Appendix. Surface strain above a buried Ge dome

Problem

A Ge dome lies in Si with its centroid H = 50 nm below a flat, traction-free surface. The model dome is a paraboloid, apex up, with assumed base radius a = 20 nm, height h = 10 nm and misfit e = 0.04, the stress-free linear strain of the dot relative to the matrix. Treat dot and matrix as one coherent, isotropic, linear elastic half-space whose moduli are the Voigt averages of the Si constants C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (compiled values, Oses 2018).

(a) For a point-like dot, derive the in-plane surface dilatation D at distance r from the axis.
(b) Evaluate its extremes and its zero.
(c) Find D on the axis for the extended dome.

Solution

(a) Let z be the depth, and count extension as positive. With bulk modulus K, shear modulus μ, λ = K − 2μ/3 and unit tensor I, the stress at strain ε is

σ = λ(tr ε)I + 2με − 3KeχI,

where χ is 1 in the dot and 0 outside. In an unbounded medium a displacement ∇φ is in equilibrium if

∇²φ = 3Keχ/(λ + 2μ) = eχ(1 + ν)/(1 − ν),

with ν the Poisson ratio. For a point-like dot of volume V, Gauss's theorem gives

φ = −A/√(r² + (z − H)²), A = (1 + ν)eV/[4π(1 − ν)].

To free the surface, introduce the image ψ(r, z) = φ(r, −z), which is harmonic in the solid, and take the radial and downward displacements

u = ∂φ/∂r + (3 − 4ν)∂ψ/∂r + 2z ∂²ψ/∂r∂z,
w = ∂φ/∂z − (3 − 4ν)∂ψ/∂z + 2z ∂²ψ/∂z².

The ψ terms form a field v with div v = −4(1 − 2ν)∂²ψ/∂z² and ∇²v = 4∇(∂²ψ/∂z²), so they satisfy Navier's equation (1 − 2ν)∇²v + ∇ div v = 0. At z = 0 the shear and normal stresses are 2μ ∂²(φ + ψ)/∂r∂z and 2μ ∂²(φ − ψ)/∂z². Both vanish, because φ + ψ is even in z and φ − ψ is odd.

On the surface, therefore,

u = 4(1 − ν)∂φ/∂r = Br/(r² + H²)^(3/2), B = (1 + ν)eV/π.

The sum of the radial and hoop strains is

D(r) = ∂u/∂r + u/r = B(2H² − r²)/(r² + H²)^(5/2). (1)

(b) The data give

K = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
μ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
ν = λ/[2(λ + μ)] = 0.218,
V = πa²h/2 = 6280 nm³,
B = 97.4 nm³.

Since dD/dr = 3Br(r² − 4H²)/(r² + H²)^(7/2), the dilatation is largest directly above the dot:

D(0) = 2B/H³ = 2 × 97.4 nm³/(50 nm)³ = 0.00156.

It changes from tension to compression at r = √2 H = 70.7 nm and is most negative at r = 2H = 100 nm, where

D(2H) = −D(0)/5^(5/2) = −2.79 × 10⁻⁵.

(c) The moduli are uniform, so the fields of the volume elements add. Integrating (1) over a disc of radius ρ and thickness dz at depth z gives the on-axis contribution 2(1 + ν)eρ² dz/(ρ² + z²)^(3/2). The apex lies at z₀ = H − 2h/3 = 43.3 nm, and ρ² = a²(z − z₀)/h. Numerical integration from z₀ to z₀ + h yields

D(0) = 2(1 + ν)e ∫ ρ² dz/(ρ² + z²)^(3/2) = 0.00137.

The point-source formula thus overestimates the tension directly above this model dome by 13%.

How far from the axis does the tension reach? The plot shows D(r) from Eq. (1) for H = 50 nm, V = 6280 nm³ and e = 0.04, with horizontal lines at zero and at the on-axis value of the extended dome, 0.137%. The tension falls from 0.156% on the axis to zero at r = 70.7 nm, and the compression beyond it is shallow, reaching only 1.8% of the peak in magnitude at r = 100 nm.

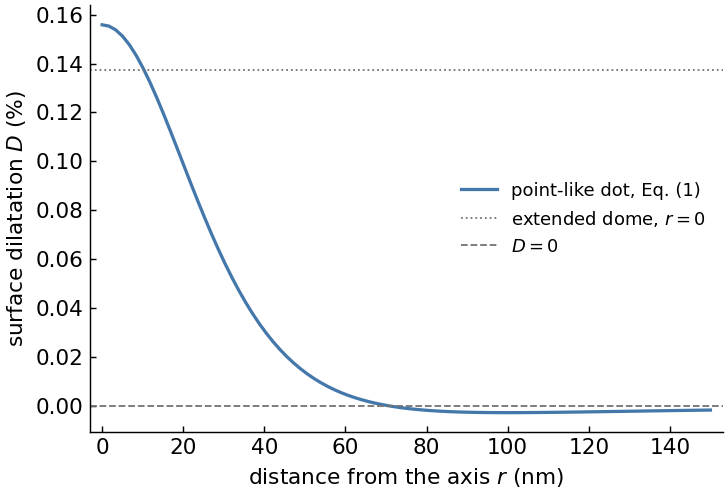

